# Start-up voltage of a parametrically driven silicon mirror

## Problem

A vacuum-packaged silicon scanner turns on two identical torsion bars and is driven by combs that are symmetric about the rest angle. I want the lowest square-wave voltage that makes it start from rest, and the drive frequency that goes with it.

**Data.**

- Each bar has a square section of side $w=$ 20 µm and length $L=$ 300 µm, with its axis along [100]. The shear modulus for torsion about this axis is $C_{44}=$ 79.51 GPa (compiled value, Oses 2018, temperature not stated).
- The quality factor is $Q=$ 10000.
- The mirror's moment of inertia about the axis is assumed to be $J=$ 4 × 10⁻¹⁵ kg m².
- The comb capacitance is modelled as $C(\theta)=C_0-\tfrac12C_2\theta^2$, with an assumed curvature $C_2=$ 200 pF/rad².
- The voltage switches abruptly between 0 and $V$, with 50 percent duty and frequency $f_d$.

**Find**

1. the torsional stiffness $k$ and the natural frequency $f_0$;
2. the lowest start-up voltage $V_s$ and its drive frequency;
3. the band of drive frequencies that starts the mirror at $V=$ 8 V, and whether $f_d=2f_0$ lies in it.

## Solution

### 1. Stiffness and natural frequency

I take Saint-Venant torsion, with uniform bars that are free to warp. For a square section the torsion constant is $\kappa w^4$, where

$$\kappa=\frac13-\frac{64}{\pi^5}\sum_{n=1,3,5,\dots}\frac{\tanh(n\pi/2)}{n^5}.$$

This gives $\kappa=$ 0.1406. The two bars add their torques, so

$$k=\frac{2C_{44}\,\kappa\,w^4}{L}.$$

The unit is Pa m⁴/m = N m, per radian. The value is $k=$ 1.19 × 10⁻⁵ N m/rad.

I let the mirror carry all the inertia. Then $\omega_0=\sqrt{k/J}$, and $f_0=\omega_0/2\pi=$ 8.689 kHz.

### 2. Start-up condition

**Equation of motion.** At fixed voltage the electrostatic torque is $\tfrac12V^2\,dC/d\theta=-\tfrac12C_2V^2\theta$. It acts as an extra spring while the voltage is on. I define $Q=J\omega_0/c$ for a viscous torque $-c\dot\theta$, and set

$$\varepsilon=\frac{C_2V^2}{2k},\qquad \gamma=\frac{\omega_0}{2Q}.$$

Then

$$\ddot\theta+2\gamma\dot\theta+\omega_0^2\,[1+\varepsilon s(t)]\,\theta=0,$$

where $s=1$ with the voltage on and $s=0$ with it off. The rest state $\theta=0$ solves this at every voltage, so start-up means that a small disturbance grows.

**One drive period.** Substituting $\theta=e^{-\gamma t}u$ removes the damping term. In the two halves of the period $T=1/f_d$, $u$ oscillates at

$$\omega_a=\sqrt{\omega_0^2(1+\varepsilon)-\gamma^2},\qquad \omega_b=\sqrt{\omega_0^2-\gamma^2}.$$

Each half carries $(u,\dot u)$ forward by the matrix

$$\begin{pmatrix}\cos\omega_iT/2&\omega_i^{-1}\sin\omega_iT/2\\-\omega_i\sin\omega_iT/2&\cos\omega_iT/2\end{pmatrix},\qquad i=a,b.$$

With $a=\omega_aT/2$, $b=\omega_bT/2$ and $\rho=\tfrac12(\omega_a/\omega_b+\omega_b/\omega_a)$, half the trace of the product is

$$\tau=\cos a\cos b-\rho\sin a\sin b=\frac{1+\rho}{2}\cos(a+b)-\frac{\rho-1}{2}\cos(a-b).$$

The product has determinant 1. For $\tau<-1$ its eigenvalues are therefore $-e^{\pm\lambda}$ with $\cosh\lambda=-\tau$. Damping multiplies $\theta$ by a further $e^{-\gamma T}$ per period, so growth requires $\lambda>\gamma T$, that is

$$-\tau>\cosh\gamma T.$$

**Leading order.** I write $f_d=2f_0(1+x)$ and treat $\varepsilon$, $x$ and $1/Q$ as small quantities of the same order. Then

$$\rho-1\simeq\frac{\varepsilon^2}{8},\qquad a+b\simeq\pi+\pi\left(\frac{\varepsilon}{4}-x\right),\qquad \gamma T\simeq\frac{\pi}{2Q}.$$

Keeping the second-order terms on both sides of the growth condition and multiplying by 2 gives

$$\frac{\varepsilon^2}{4}-\pi^2\left(\frac{\varepsilon}{4}-x\right)^2>\frac{\pi^2}{4Q^2}.\tag{A}$$

The bracket vanishes at $x=\varepsilon/4$, which is the best tuning: any other $x$ lowers the left side. There the condition becomes $\varepsilon>\pi/Q$, or

$$\boxed{V^2>V_s^2=\frac{2\pi k}{QC_2}}\qquad\text{at}\qquad f_d=2f_0\left(1+\frac{\pi}{4Q}\right)\ \text{for}\ V=V_s.$$

The shift in $f_d$ comes from the mean electrostatic stiffness, which raises the mirror's own frequency.

**Numbers.** The unit of $k/C_2$ is N m/F = J/F = V². I get $V_s^2=$ 37.5 V², hence

$$V_s=\sqrt{\frac{2\pi k}{QC_2}},$$

which is **6.12 V**. The drive must sit 1.36 Hz above $2f_0=$ 17.38 kHz. At this threshold $\varepsilon=\pi/Q=$ 3.14 × 10⁻⁴.

**Energy check.** I can recover the threshold without matrices. Let the mirror swing with amplitude $A$, and let the voltage turn on at each extreme and off at each zero crossing. Turning on at $|\theta|=A$ adds energy $\tfrac14C_2V^2A^2$ to the extra spring. Turning off at $\theta=0$ removes nothing. One drive period is half a mechanical oscillation, in which damping takes

$$\int_0^{\pi/\omega_0}c\,\dot\theta^2\,dt=\frac{\pi kA^2}{2Q}.$$

Equating gain and loss gives $V^2=2\pi k/(QC_2)$ again. The amplitude cancels, as it must for a linear equation.

### 3. Frequency band at the chosen voltage

At $V=$ 8 V the stiffness modulation is $\varepsilon=$ 5.37 × 10⁻⁴, above the threshold value. Solving (A) as an equality for $x$ gives the two band edges:

$$x_\pm=\frac{\varepsilon}{4}\pm\frac{1}{2\pi}\sqrt{\varepsilon^2-\frac{\pi^2}{Q^2}}.$$

I convert them to offsets from $2f_0$ with $f_d-2f_0=2f_0x$:

| Point in the band | $f_d-2f_0$ (Hz) |
|---|---|
| lower edge | 1.13 |
| centre | 2.33 |
| upper edge | 3.54 |

The band is 2.41 Hz wide, and $f_d=2f_0$ lies below it. More voltage does not cure this within the leading-order treatment. Setting $x=0$ in (A) leaves

$$\frac{\varepsilon^2}{4}\left(1-\frac{\pi^2}{4}\right)>\frac{\pi^2}{4Q^2},$$

whose left side is negative for every $V>0$. The mean stiffening puts the band centre at $x=\varepsilon/4$, while the half-width in $x$ is at most $\varepsilon/(2\pi)$, which is smaller than $\varepsilon/4$. The lower edge therefore stays above $x=0$.

The plot below shows the leading-order band edges and centre against voltage, from just above $V_s$, with $Q=$ 10000 and $C_2=$ 200 pF/rad² held fixed. The mirror starts between the two edges, which open from a single point at threshold. The band widens and its centre moves up as the voltage rises, while the line $f_d=2f_0$ stays outside it.

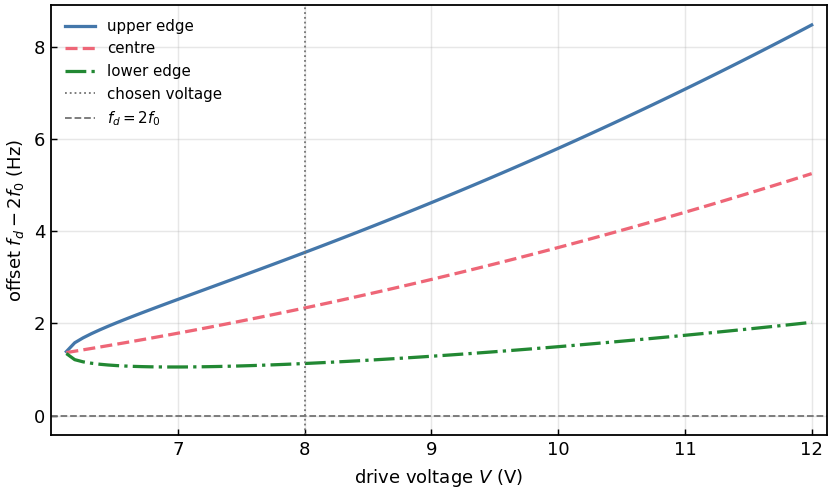

**Answer.** The model scanner starts at 6.12 V with the drive tuned 1.36 Hz above $2f_0$. At 8 V it starts for drive frequencies from 1.13 Hz to 3.54 Hz above $2f_0$, and it stays at rest when driven at $2f_0$ itself.